# Partner counts and pair decay in methane arrays

Local MP2 saves work by dropping orbital pairs farther apart than a cutoff radius $R_c$. The curves below apply one long-range pair law, with its strength computed for methane, to three model arrays, treating the partners as a uniform density. The black points sum the same law over the discrete lattice sites.

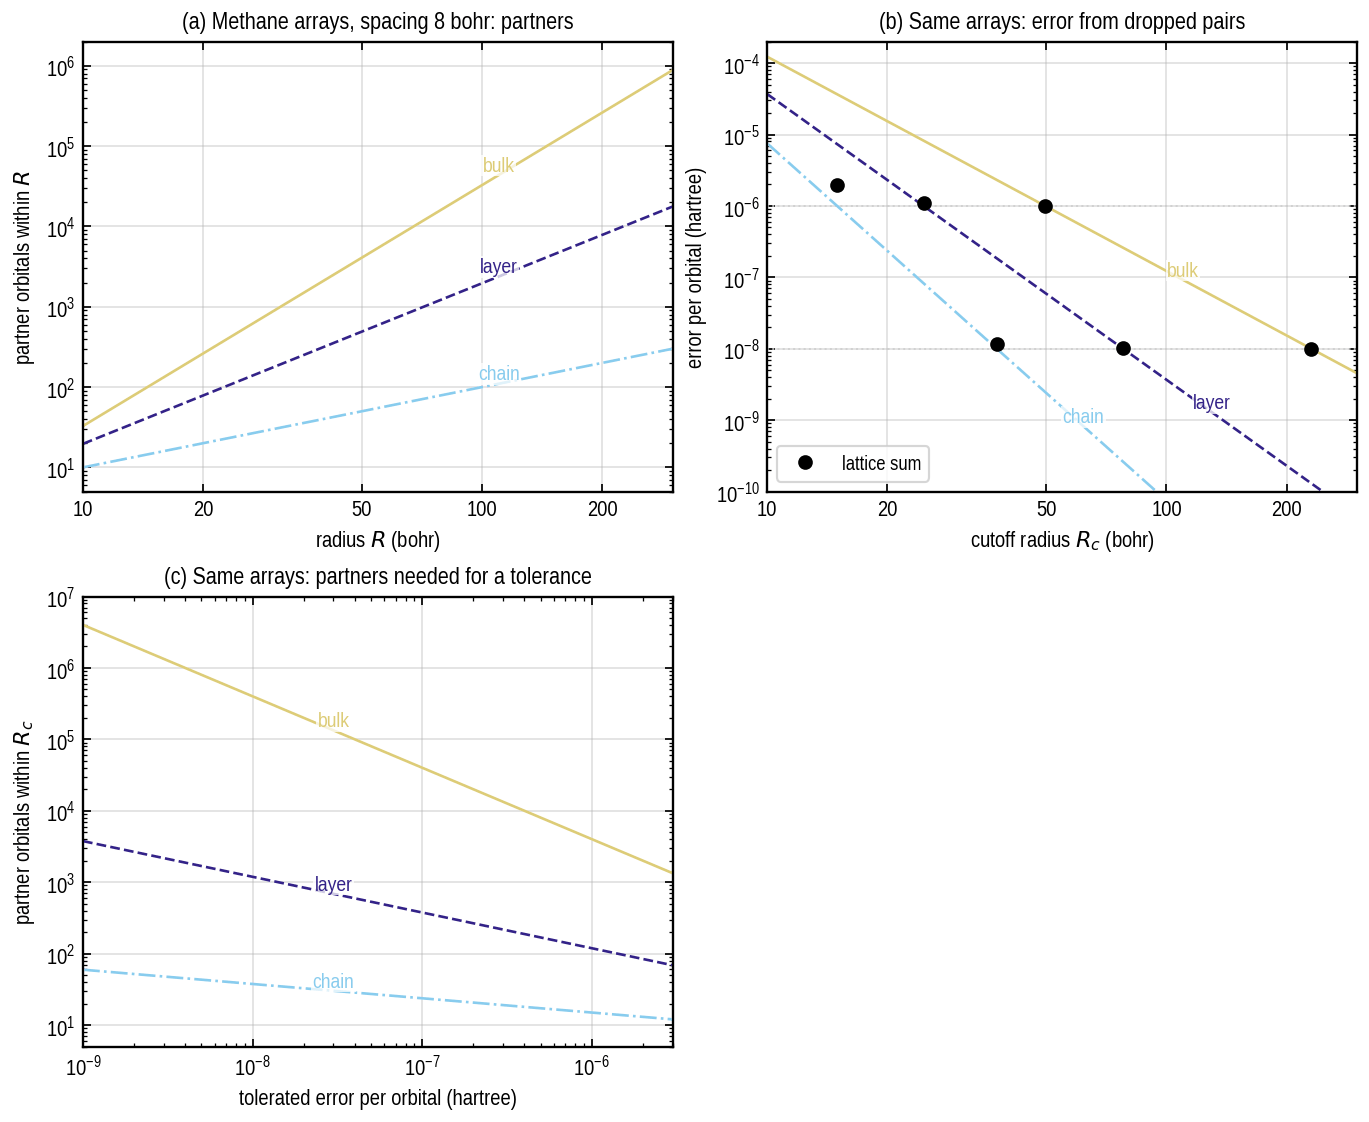

## Exercise

1. At long range, each dropped pair contributes an energy proportional to $R^{-p}$. Find $p$ from the slopes in panels (a) and (b), and test it on more than one array.
2. Suppose distant pairs in the bulk array are no longer dropped but given their leading $R^{-p}$ energy. The next term, in $R^{-(p+1)}$, cancels between equivalent partners on opposite sides of an orbital, so the $R^{-(p+2)}$ term sets the error. If the tolerance is tightened from $10^{-6}$ to $10^{-8}$ hartree, by what factor does the number of partners within $R_c$ grow? Compare this with the growth when pairs are dropped.

## Solution

**1.** Let the partner count grow as $R^D$. A shell at $R$ then holds a number of partners proportional to $R^{D-1}dR$, so the error is

$$\delta\propto\int_{R_c}^{\infty}R^{D-1-p}\,dR\propto R_c^{-(p-D)}.$$

The rise in (a) and the fall in (b), both in decades per decade of radius, must therefore add up to $p$. Between 10 and 100 bohr, the bulk line climbs three decades in (a) and drops three in (b), so $p=6$. The layer and chain lines split the same total differently: what an array gains in partners, it loses in convergence.

The leftmost black point marks a limit. It lies about a factor of two above the chain line, because a cutoff of less than two spacings (8 bohr each) is too short for a uniform density.

**2.** The term that survives the sum over partners falls as $R^{-8}$, so in bulk $\delta\propto R_c^{-5}$. With $N\propto R_c^3$,

$$N\propto\delta^{-3/5},\qquad 100^{3/5}\approx16.$$

For dropped pairs, follow the bulk line in (c) between the same two tolerances: it rises by two full decades. Estimating the distant pairs thus changes the scaling itself, and the advantage widens with every tightening of the tolerance.